# Field-emission (Gundlach) resonances in a triangular well

## Model and result

An electron outside a metal surface is held between the surface and a uniform field that pushes it back. The conventions are:

- $z>0$ is the distance from the surface, and energies are counted from the Fermi level.
- $e>0$ is the elementary charge, $F>0$ the magnitude of the field, $m$ the free-electron mass and $\phi$ the work function.
- The momentum parallel to the surface is zero.
- The surface is a hard wall, $\psi(0)=0$, and outside it $V(z)=\phi+eFz$.

For large $n=1,2,3,\dots$ the levels are

$$E_n=\phi+\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3}\left[\frac{3\pi}{2}\left(n-\frac14\right)\right]^{2/3}.$$

Both derivations start from the same scaled equation. Define

$$\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad \varepsilon=eF\ell=\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3},\qquad x=\frac z\ell,\qquad s=\frac{E-\phi}{\varepsilon}.$$

The Schrödinger equation becomes $-\psi''+x\psi=s\psi$. With $y=x-s$ it reads

$$\psi''(y)=y\,\psi(y),\qquad \psi(y=-s)=0,\qquad \psi\to0\ \text{ for }\ y\to\infty .$$

The task is to find the values $s_n$ for which all three conditions hold.

## Derivation 1: momentum space and stationary phase

**Solve a first-order equation.** Write $\psi(y)=\frac1{2\pi}\int f(k)\,e^{iky}\,dk$. Under the integral, $\psi''$ becomes $-k^2f$, and $y\psi$ becomes $i f'$ after an integration by parts. Hence $f'=ik^2f$, so $f=e^{ik^3/3}$ up to a constant factor, and

$$\psi(y)=\frac1{2\pi}\int e^{i(k^3/3+ky)}\,dk .$$

The path runs parallel to the real axis, slightly above it. There the integrand vanishes at both ends, which removes the boundary terms. This function is the Airy function $\mathrm{Ai}(y)$.

**Check the decay.** For $y>0$ move the path to $k=\kappa+i\sqrt y$. The exponent becomes $-\tfrac23y^{3/2}-\sqrt y\,\kappa^2+i\kappa^3/3$, so

$$|\psi(y)|\le\frac{e^{-\frac23y^{3/2}}}{2\sqrt\pi\,y^{1/4}} .$$

The solution decays into the barrier. A second, independent solution cannot decay together with its derivative, because the Wronskian of the two is a nonzero constant. The wall therefore gives the quantisation condition

$$\mathrm{Ai}(-s_n)=0 .$$

No large-$n$ step has been used so far.

**Find the zeros at large $s$.** At $y=-s$ the phase is $\Phi(k)=k^3/3-sk$. It is stationary at $k=\pm\sqrt s$, where

$$\Phi=\mp w,\qquad \Phi''=\pm2\sqrt s,\qquad w=\tfrac23s^{3/2}.$$

Setting $k=\sqrt s\,q$ shows that $s^{3/2}$ is the large parameter. Each stationary point contributes $\frac1{2\pi}\sqrt{\pi/\sqrt s}\;e^{\mp i(w-\pi/4)}$, and their sum is

$$\mathrm{Ai}(-s)\simeq\frac{1}{\sqrt\pi\,s^{1/4}}\cos\left(w-\frac\pi4\right).$$

The zeros lie at $w-\pi/4=(n-\tfrac12)\pi$, that is, $\tfrac23s_n^{3/2}=(n-\tfrac14)\pi$. Solving for $s_n$ and restoring units gives the stated result.

## Derivation 2: a WKB wave taken round the turning point

This route stays in coordinate space and uses no integral representation.

**Build the waves.** Insert $\psi=e^{S}$ into $\psi''=y\psi$, which gives $S'^2+S''=y$. Expand $S=S_0+S_1+S_2+\dots$ with each term smaller than the one before. For the decaying branch,

$$S_0'=-\sqrt y,\qquad S_1'=-\frac{S_0''}{2S_0'}=-\frac1{4y},\qquad S_2=-\frac{5}{48}\,y^{-3/2}.$$

To leading order the wave beyond the turning point $y=0$ is therefore

$$\psi\simeq C\,y^{-1/4}e^{-\frac23y^{3/2}} .$$

The other branch has the opposite sign in the exponent.

**Go round the turning point.** The expansion fails at $y=0$, so follow the wave along $y=re^{i\theta}$ at large $r$, from $\theta=0$ to $\theta=\pi$. The real part of the exponent is $-\tfrac23r^{3/2}\cos(3\theta/2)$. Two facts keep the coefficient $C$ fixed along this path:

- For $\theta<\pi/3$ the other branch is the larger one. The coefficient of the smaller branch can change in proportion to that of the larger branch, which is zero here.
- For $\pi/3<\theta<\pi$ our branch is the larger one, and the coefficient of the larger branch does not change.

At $\theta=\pi$ one has $y^{3/2}=-ir^{3/2}$ and $y^{-1/4}=r^{-1/4}e^{-i\pi/4}$. With $w=\tfrac23r^{3/2}$ the wave arrives as

$$C\,r^{-1/4}e^{i(w-\pi/4)} .$$

On the upper path a term in $e^{-iw}$ would be exponentially small beside this one, so the path leaves that term open. The lower path, $\theta=0\to-\pi$, fixes it in the same way and gives the complex-conjugate phase. In the allowed region the wave is thus

$$\psi\simeq 2C\,r^{-1/4}\cos\left(w-\frac\pi4\right)=2C\,r^{-1/4}\sin\left(w+\frac\pi4\right).$$

**Place the node at the wall.** Here $w$ is the phase accumulated between the observation point and the turning point. From the wall it is

$$\int_0^{s}\sqrt{s-x}\;dx=\frac23s^{3/2}.$$

The condition $\psi(0)=0$ requires $\tfrac23s^{3/2}+\tfrac\pi4=n\pi$. The wave then has $n-1$ nodes between the wall and the turning point, so $n$ labels the levels from the bottom. Again $s_n=[\tfrac{3\pi}2(n-\tfrac14)]^{2/3}$.

## What each route assumes

Both routes assume a hard wall, a uniform field for all $z>0$, a free-electron mass and no image potential. They differ in the rest.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Use of the linear potential | makes the momentum-space equation first order | gives the WKB exponents and lets them be continued round $y=0$ |
| Condition before any large-$n$ step | $\mathrm{Ai}(-s_n)=0$ | none, since the waves are asymptotic from the start |
| Large parameter | $s^{3/2}$ in the stationary-phase integral | $s^{3/2}$ on the circle through the wall |
| Origin of the $\tfrac14$ | curvature of the phase at $k=\pm\sqrt s$ | factor $y^{-1/4}$ carried through half a turn |

The zeros of $\mathrm{Ai}(-s)$ measure the error of the large-$n$ form:

| $n$ | $s_n$ from $\mathrm{Ai}(-s_n)=0$ | $[\tfrac{3\pi}2(n-\tfrac14)]^{2/3}$ |
|---|---|---|
| 1 | 2.3381 | 2.3203 |
| 2 | 4.0879 | 4.0818 |
| 12 | 14.5278 | 14.5273 |

## Reading $\phi$ and $F$ from a plot

In the triangular well, $E_n$ against $(n-\tfrac14)^{2/3}$ is a straight line at high $n$. Its intercept is $\phi$. Its slope $B=\varepsilon(3\pi/2)^{2/3}$ gives the field:

$$F=\frac{2\sqrt{2m}}{3\pi\hbar e}\,B^{3/2}.$$

## Ni(100) at weak field: from Rydberg to Airy spacing

The model surface for Ni(100) is a hard wall with $\phi=$ 5.02 eV, the compiled value for polycrystalline Ni (Tran 2019). Using it for the (100) face is an assumption. It shifts all levels together and drops out of every spacing. The field is $F=$ 0.01 V/nm, which gives $\ell=$ 1.56 nm and $\varepsilon=$ 15.6 meV.

**Add the image potential.** For a perfect-conductor image plane at the wall, the extra term is $-e^2/(16\pi\varepsilon_0z)$, with $\varepsilon_0$ the vacuum permittivity. The scaled equation becomes

$$-\psi''+\left(x-\frac gx\right)\psi=s\psi,\qquad g=\frac{e^2}{16\pi\varepsilon_0\,\ell\,\varepsilon},$$

with $g=$ 14.8 here. Without the field this is the hydrogen radial equation for zero angular momentum, so $s_n=-g^2/(4n^2)$. In energy units,

$$E_n=\phi-\frac{\mathrm{Ry}}{16n^2},$$

where $\mathrm{Ry}$ is the Rydberg energy.

**Locate the crossover.** Treat $n$ as continuous and replace $n-\tfrac14$ by $n$ in the Airy form. The two limiting spacings are then $g^2/(2n^3)$ and $\tfrac23(3\pi/2)^{2/3}n^{-1/3}$. They are equal at

$$n_c=\left[\frac34\,g^2\left(\frac{2}{3\pi}\right)^{2/3}\right]^{3/8}.$$

For this model $n_c=$ 4.6. Since $g\propto F^{-1/3}$, it follows that $n_c\propto F^{-1/4}$: a weaker field moves the crossover to higher $n$.

**Compute the levels with both terms.** Expand $\psi$ in the orthonormal functions

$$\chi_k(x)=\sqrt{\frac{b}{(k+1)(k+2)}}\;bx\,e^{-bx/2}L_k^{(2)}(bx),\qquad k=0,1,2,\dots,$$

where $L_k^{(2)}$ are associated Laguerre polynomials. Let $p$ be the smaller and $q$ the larger of the indices $j,k$, and let $R=\sqrt{(p+1)(p+2)/[(q+1)(q+2)]}$. The matrix elements are

$$\begin{aligned}
\left\langle-\frac{d^2}{dx^2}\right\rangle_{jk}&=b^2\left[\frac{2p+3}{6}R-\frac{\delta_{jk}}4\right],\qquad
\left\langle\frac1x\right\rangle_{jk}=\frac b2R,\\
\langle x\rangle_{jk}&=\frac1b\left[(2k+3)\,\delta_{jk}-\sqrt{(p+1)(p+3)}\,\delta_{q,p+1}\right].
\end{aligned}$$

Diagonalisation with $b=6$ and 60 functions gives the table below. Spacings run from level $n$ to level $n+1$. The last column is the amount by which the image term lowers level $n$ of the triangular well. All energies are in meV.

| $n$ | Rydberg spacing | Spacing with both terms | Airy spacing | Lowering by image term |
|---|---|---|---|---|
| 1 | 638 | 647 | 27.3 | 884 |
| 2 | 118 | 133 | 22.4 | 264 |
| 4 | 19.1 | 37.9 | 18.1 | 114 |
| 8 | 2.79 | 19.4 | 14.5 | 67.8 |
| 11 | 1.12 | 15.9 | 13.1 | 55.7 |

At $n=1$ the spacing is closer to the Rydberg value, and at $n=11$ it is closer to the Airy value. At $n=4$, near the crossover, it exceeds both.

The spacings with both terms (points) are compared with the Rydberg and Airy spacings (curves, with $n$ treated as continuous and the Airy levels in their large-$n$ form), all at $F=$ 0.01 V/nm. The points start close to the Rydberg curve, leave it as it falls through the Airy curve, and then approach the Airy curve from above.

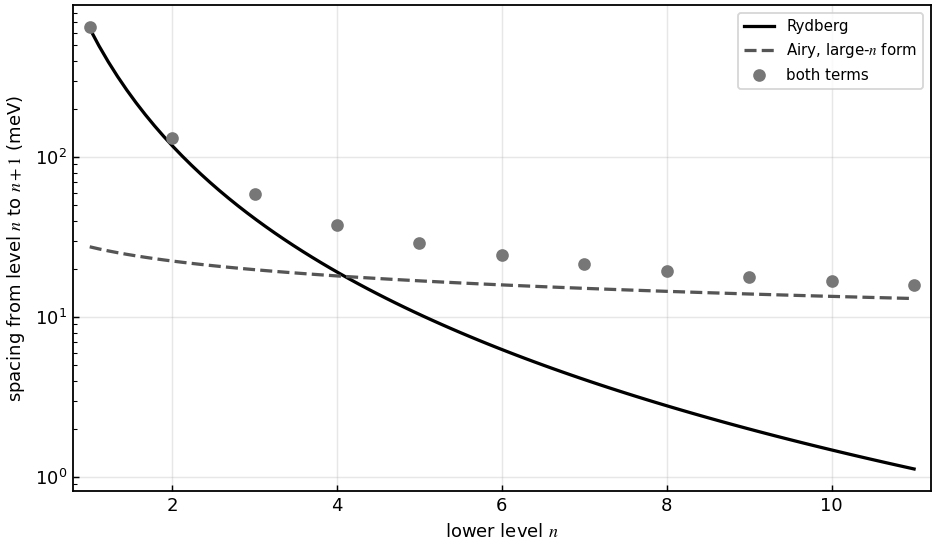

The image term lowers every level, because it is negative everywhere. The lowering is largest at $n=1$ and shrinks down the table, yet at $n=11$ it is still larger than the level spacing.

**Consequence for the plot.** A line through levels 11 and 12 gives:

| Levels used | Intercept (eV) | Field from slope (V/nm) |
|---|---|---|
| triangular well | 5.020 | 0.009999 |
| with image term | 4.919 | 0.01337 |

The first row returns the input values. In the second row both levels are lowered, level 11 more than level 12. The line is therefore too steep and its intercept too low, so the fit overestimates $F$ and underestimates $\phi$. At this field, levels 11 and 12 must be fitted with the image term included.